\section{Precision of the Weibull slope from devices of several areas}

This appendix derives the large-sample variance of the maximum-likelihood Weibull slope when the breakdown times of devices of different areas are fitted together. Logarithms are natural, $\mathrm{E}$ denotes the expectation, and $\gamma$ is Euler's constant.

\subsection{Premises}

\begin{enumerate}
\item[(P1)] All devices have the same dielectric and are held at the same constant voltage and temperature. Breakdown paths appear as a Poisson process that is homogeneous over the area, and a device fails when its first path appears. The mean number of paths formed by time $t$ in an area $A$ is
\begin{equation}
\Lambda(t,A)=\frac{A}{A_0}\left(\frac{t}{\eta_0}\right)^{b},
\label{eq:mean}
\end{equation}
where $A_0$ is a fixed reference area, $\eta_0>0$ is the characteristic life at that area, and $b>0$ is the slope.
\item[(P2)] The $n$ lifetimes $t_i$ are independent and complete: each device is followed to failure and its failure time is recorded.
\item[(P3)] The areas $A_i$ are known and fixed before the test. Both $b$ and $\eta_0$ are unknown.
\item[(P4)] The limit $n\to\infty$ is taken with a fixed, finite set of areas, each holding a fixed fraction of the devices.
\end{enumerate}

By (P1) the survival probability is the Poisson probability of no path, $e^{-\Lambda}$. The lifetime therefore has the Weibull distribution
\begin{equation}
F(t\mid A)=1-\exp\left[-\left(\frac{t}{\eta(A)}\right)^{b}\right],
\qquad
\eta(A)=\eta_0\left(\frac{A}{A_0}\right)^{-1/b}.
\label{eq:weibull}
\end{equation}
The second relation is Poisson area scaling. The slope enters twice: it sets the spread of the lifetimes at one area and the shift of the characteristic life between areas.

\subsection{The reduced variable and its moments}

With a fixed time unit $t_0$, define
\begin{equation}
y=\ln\frac{t}{t_0},\qquad x=\ln\frac{A}{A_0},\qquad c=b\ln\frac{\eta_0}{t_0},\qquad z=by+x-c .
\label{eq:vars}
\end{equation}
The map from $(b,\eta_0)$ to $(b,c)$ is one-to-one, so fitting $(b,c)$ gives the same estimate of $b$. Since $z=\ln\Lambda$, Eq.~\eqref{eq:weibull} becomes $F=1-\exp(-e^{z})$. At the true parameter values $z$ thus has the density
\begin{equation}
g(z)=\exp\left(z-e^{z}\right),\qquad -\infty<z<\infty,
\label{eq:g}
\end{equation}
which is the same for every area. The substitution $w=e^{z}$ gives its moment generating function,
\begin{equation}
\mathrm{E}\left[e^{sz}\right]=\int_0^\infty w^{s}e^{-w}\,dw=\Gamma(1+s),\qquad s>-1 .
\label{eq:mgf}
\end{equation}
Differentiating $k$ times yields $\mathrm{E}[z^k e^{sz}]=\Gamma^{(k)}(1+s)$. In terms of the digamma function $\psi$, $\Gamma'=\Gamma\psi$ and $\Gamma''=\Gamma(\psi^2+\psi')$, with $\psi(1)=-\gamma$, $\psi(2)=1-\gamma$ and $\psi'(2)=\pi^2/6-1$. Writing $\kappa=1-\gamma$, we obtain
\begin{equation}
\begin{aligned}
\mathrm{E}[z]&=-\gamma, & \mathrm{E}[e^{z}]&=1,\\
\mathrm{E}[ze^{z}]&=\kappa, & \mathrm{E}[z^2e^{z}]&=\kappa^2+\frac{\pi^2}{6}-1 .
\end{aligned}
\label{eq:moments}
\end{equation}

\subsection{The joint likelihood and its maximum}

The density of $y$ is $b\,g(z)$, and the Jacobian between $t$ and $y$ contains no unknown parameter. By (P2) the log-likelihood is, up to a constant,
\begin{equation}
\ell=\sum_{i=1}^{n}\ell_i,\qquad \ell_i=\ln b+z_i-e^{z_i},\qquad z_i=by_i+x_i-c .
\label{eq:loglik}
\end{equation}
The first derivatives, or scores, of one device are
\begin{equation}
\partial_b\ell_i=\frac1b+y_i\left(1-e^{z_i}\right),\qquad
\partial_c\ell_i=-\left(1-e^{z_i}\right).
\label{eq:score}
\end{equation}
At fixed $b$, $\ell$ is strictly concave in $c$ and is largest where $e^{c}=n^{-1}\sum_i e^{by_i+x_i}$. Inserting this value into $\partial_b\ell=0$ gives the equation for the estimate $\hat b$:
\begin{equation}
h(b)\equiv\frac1b+\bar y-\sum_i w_i y_i=0,\qquad
w_i=\frac{e^{by_i+x_i}}{\sum_j e^{by_j+x_j}},
\label{eq:profile}
\end{equation}
where a bar denotes the average over the $n$ devices. The weights are positive and sum to one, and
\begin{equation}
h'(b)=-\frac{1}{b^2}-\sum_i w_i\Big(y_i-\sum_j w_jy_j\Big)^2<0 .
\label{eq:monotone}
\end{equation}
As $b\to0$, $h\to+\infty$. As $b\to\infty$, $h\to\bar y-\max_i y_i$, which is negative unless all lifetimes coincide, an event of probability zero for $n\ge2$. With probability one, Eq.~\eqref{eq:profile} therefore has a single root, and this root gives the global maximum of the likelihood.

\subsection{Fisher information}

Differentiating Eq.~\eqref{eq:score} once more gives
\begin{equation}
-\partial_b^2\ell_i=\frac1{b^2}+y_i^2e^{z_i},\qquad
-\partial_b\partial_c\ell_i=-y_ie^{z_i},\qquad
-\partial_c^2\ell_i=e^{z_i}.
\label{eq:hessian}
\end{equation}
To take expectations, put $y_i=(z_i+c-x_i)/b$ and $a_i=\kappa+c-x_i$. Equation~\eqref{eq:moments} then gives
\begin{equation}
\begin{aligned}
b\,\mathrm{E}[y_ie^{z_i}]&=\kappa+c-x_i=a_i,\\
b^2\,\mathrm{E}[y_i^2e^{z_i}]&=\kappa^2+\frac{\pi^2}{6}-1+2\kappa(c-x_i)+(c-x_i)^2
=\frac{\pi^2}{6}-1+a_i^2 .
\end{aligned}
\label{eq:ymoments}
\end{equation}
The term $1/b^2$ in Eq.~\eqref{eq:hessian} cancels the $-1$. The information matrix of device $i$, defined as the expected negative Hessian in the order $(b,c)$, is
\begin{equation}
\mathcal I_i=\begin{pmatrix}(\pi^2/6+a_i^2)/b^2 & -a_i/b\\ -a_i/b & 1\end{pmatrix}.
\label{eq:single}
\end{equation}

The scores have zero mean and this same matrix as their covariance. To show it, let $P=1-e^{z}$ and $Q=1+zP$, so that $\partial_b\ell_i=[Q+(c-x_i)P]/b$ and $\partial_c\ell_i=-P$ at $z=z_i$. Because $g'=Pg$ and $(zg)'=Qg$, integration by parts gives $\mathrm{E}[Pf]=-\mathrm{E}[f']$ and $\mathrm{E}[Qf]=-\mathrm{E}[zf']$ for any polynomial $f$ in $z$ and $e^{z}$. The choices $f=1$, $P$ and $Q$ yield
\begin{equation}
\mathrm{E}[P]=\mathrm{E}[Q]=0,\quad
\mathrm{E}[P^2]=1,\quad
\mathrm{E}[PQ]=\kappa,\quad
\mathrm{E}[Q^2]=\kappa^2+\frac{\pi^2}{6},
\label{eq:PQ}
\end{equation}
and expanding the products of the scores with these values reproduces Eq.~\eqref{eq:single}.

The information of independent devices adds, so
\begin{equation}
\mathcal I=n\begin{pmatrix}\big(\pi^2/6+\overline{a^2}\big)/b^2 & -\bar a/b\\ -\bar a/b & 1\end{pmatrix},
\qquad
\det\mathcal I=\frac{n^2}{b^2}\left(\frac{\pi^2}{6}+\overline{a^2}-\bar a^{2}\right).
\label{eq:total}
\end{equation}
Each $a_i$ is a common constant minus $x_i$. Hence $\overline{a^2}-\bar a^2$ is the variance of the log-area over the tested sample, taken with divisor $n$:
\begin{equation}
\overline{a^2}-\bar a^{2}=\frac1n\sum_{i=1}^n(x_i-\bar x)^2\equiv\mathrm{Var}(\ln A).
\label{eq:varA}
\end{equation}
Changing $A_0$ shifts all $x_i$ equally and leaves this quantity unchanged.

\subsection{Asymptotic variance of the slope}

We apply the theorem on the asymptotic normality of maximum-likelihood estimates for independent samples from finitely many populations in fixed proportions, which is the situation of (P4). Its conditions are met as follows. The true parameters are interior to the domain $b>0$, and the support of $y$ does not depend on them. The scores have zero mean and covariance $\mathcal I_i$. The matrix $\mathcal I/n$ is independent of $n$ and is positive definite by Eqs.~\eqref{eq:total} and \eqref{eq:varA}. Finally, for trial slopes between $b/2$ and $3b/2$ and trial values of $c$ in a bounded interval, the third derivatives of $\ell_i$ are bounded by a constant times $(1+|z|^3)(1+e^{2z})$, with $z$ taken at the true parameters. This bound has a finite mean by Eq.~\eqref{eq:mgf}.

The theorem supplies a consistent root of the likelihood equations, which by uniqueness is the root of Eq.~\eqref{eq:profile}. It also states that $\sqrt n\,(\hat b-b,\hat c-c)$ converges in distribution to a centred normal law with covariance $n\,\mathcal I^{-1}$. The asymptotic variance of $\hat b$, meaning the variance of its limiting law divided by $n$, is therefore $(\mathcal I^{-1})_{bb}=\mathcal I_{cc}/\det\mathcal I$:
\begin{equation}
\mathrm{Var}_\infty(\hat b)=\frac{b^2}{n\left[\pi^2/6+\mathrm{Var}(\ln A)\right]} .
\label{eq:result}
\end{equation}
This result holds under (P1)--(P4) and does not depend on $\eta_0$. For a single area it reduces to $6b^2/(\pi^2n)$. At equal $n$, testing several areas thus divides the variance by the gain
\begin{equation}
G=1+\frac{6}{\pi^2}\,\mathrm{Var}(\ln A),
\label{eq:gain}
\end{equation}
which is independent of $b$ and can be computed before the test.

Suppose that the available log-areas lie between $x_-$ and $x_+$, and let $\Delta=x_+-x_-$. The average of the non-negative products $(x_i-x_-)(x_+-x_i)$ equals $(\bar x-x_-)(x_+-\bar x)-\mathrm{Var}(\ln A)$, so
\begin{equation}
\mathrm{Var}(\ln A)\le(\bar x-x_-)(x_+-\bar x)\le\frac{\Delta^2}{4}.
\label{eq:bound}
\end{equation}
The first inequality becomes an equality when every device has one of the two extreme areas, and the second when $\bar x$ is the midpoint. Equal numbers at the smallest and largest areas therefore maximize $G$.

\subsection{Origin of the two terms}

Take two areas $A_1<A_2$ holding fractions $p$ and $1-p$ of the devices. With $\Delta=\ln(A_2/A_1)$, $\mathrm{Var}(\ln A)=p(1-p)\Delta^2$. Fit a common slope, but leave the two log-scales $u_j=\ln[\eta(A_j)/t_0]$ free, so that $z=b(y-u_j)$ in group $j$. The negative second derivatives of $\ln b+z-e^z$ in the pairs $(b,b)$, $(b,u_j)$ and $(u_j,u_j)$ are $(1+z^2e^z)/b^2$, $1-e^z-ze^z$ and $b^2e^z$. By Eq.~\eqref{eq:moments} their expectations are $(\pi^2/6+\kappa^2)/b^2$, $-\kappa$ and $b^2$.

Now write $u_1=m+(1-p)d$ and $u_2=m-pd$, so that $d=u_1-u_2$. Summed over both groups, the information matrix in the order $(b,m,d)$ is
\begin{equation}
\mathcal J=n\begin{pmatrix}(\pi^2/6+\kappa^2)/b^2 & -\kappa & 0\\ -\kappa & b^2 & 0\\ 0&0&p(1-p)\,b^2\end{pmatrix}.
\label{eq:free}
\end{equation}
The upper block has determinant $n^2\pi^2/6$, and its inverse gives the variance of the slope estimate $\hat b_{\mathrm S}$ drawn from the spread within the groups. Equation~\eqref{eq:weibull} requires $d=\Delta/b$, which provides a second estimate, $\hat b_{\mathrm A}=\Delta/\hat d$, from the shift between the groups. By the delta method its asymptotic variance is $(b^2/\Delta)^2$ times $1/\mathcal J_{dd}$. Thus
\begin{equation}
\mathrm{Var}_\infty(\hat b_{\mathrm S})=\frac{b^2}{n\,\pi^2/6},\qquad
\mathrm{Var}_\infty(\hat b_{\mathrm A})=\frac{b^2}{n\,p(1-p)\Delta^2}.
\label{eq:two}
\end{equation}
Because $\mathcal J$ is block diagonal, the two estimates are asymptotically independent. Their reciprocal variances add up to the reciprocal of Eq.~\eqref{eq:result}. The term $\pi^2/6$ is therefore the information in the spread, and $\mathrm{Var}(\ln A)$ is the information in the shift. The gain comes from imposing Poisson scaling: with free scales, $\hat b_{\mathrm S}$ has the same asymptotic variance as the estimate from a single area.

\subsection{Numerical illustration}

Consider a model population of SiON capacitors that obeys (P1)--(P3), with an assumed slope $b=1.5$. Let $n=100$ capacitors be stressed to breakdown, half of area $A_1=10^{-8}\ \mathrm{cm}^2$ and half of area $A_2=10^{-4}\ \mathrm{cm}^2$. Then $\Delta=9.21$, and in the model the characteristic life of the small capacitors is $e^{\Delta/b}=464$ times that of the large ones. The equal split attains the bound in Eq.~\eqref{eq:bound}:
\begin{equation}
\mathrm{Var}(\ln A)=\frac{\Delta^2}{4}=21.2,\qquad
\frac{\pi^2}{6}=1.64,\qquad G=13.9.
\label{eq:numbers}
\end{equation}
The shift between the two areas carries $92.8$\% of the information on the slope.

The asymptotic standard deviations, evaluated at this $n$, are $0.117$ for $\hat b_{\mathrm S}$ or for a test at a single area, $0.0326$ for $\hat b_{\mathrm A}$, and $0.0314$ for the joint estimate $\hat b$. The joint fit thus lowers the relative standard deviation from $7.80$\% to $2.09$\%, by a factor $\sqrt G=3.73$; these relative figures do not depend on the assumed slope. To match the asymptotic variance obtained from the $100$ capacitors of two areas, a test at a single area would need $nG\approx1390$ capacitors.

The plot below shows the asymptotic relative standard deviations of the three estimates as the larger area $A_2$ is varied, with $A_1=10^{-8}\ \mathrm{cm}^2$ and $n=100$ capacitors split equally between the two areas. The value for $\hat b_{\mathrm S}$ stays at $7.80$\%, while that for $\hat b_{\mathrm A}$ falls as $1/\Delta$; the two cross where $\Delta^2/4=\pi^2/6$, at an area ratio $A_2/A_1=13.0$. The joint fit lies below both and approaches the curve for $\hat b_{\mathrm A}$ at large area ratios, where the shift carries most of the information.

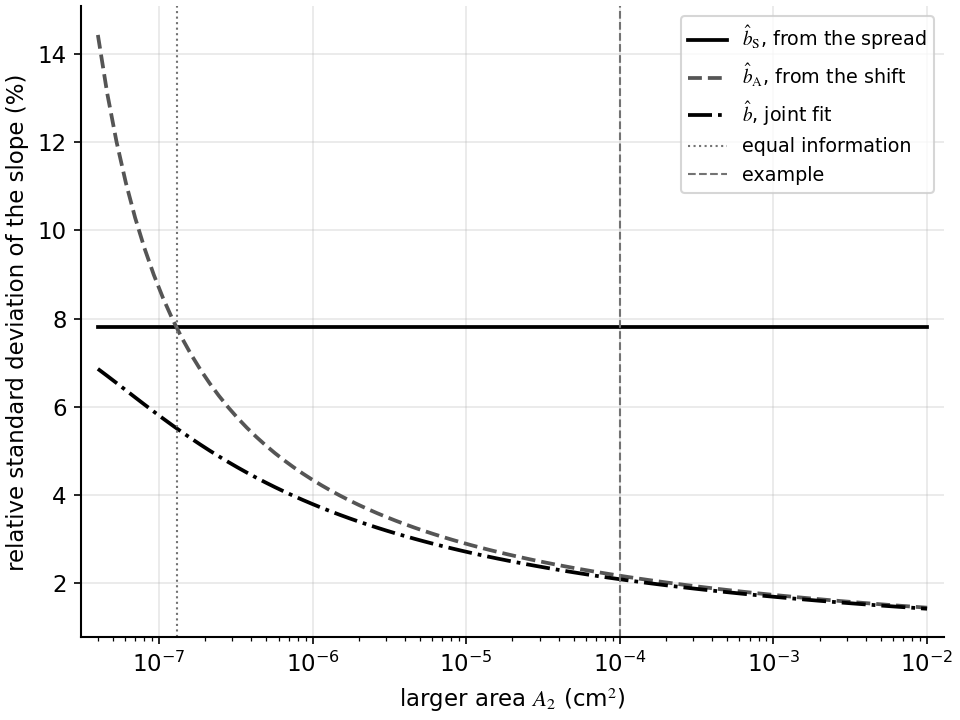

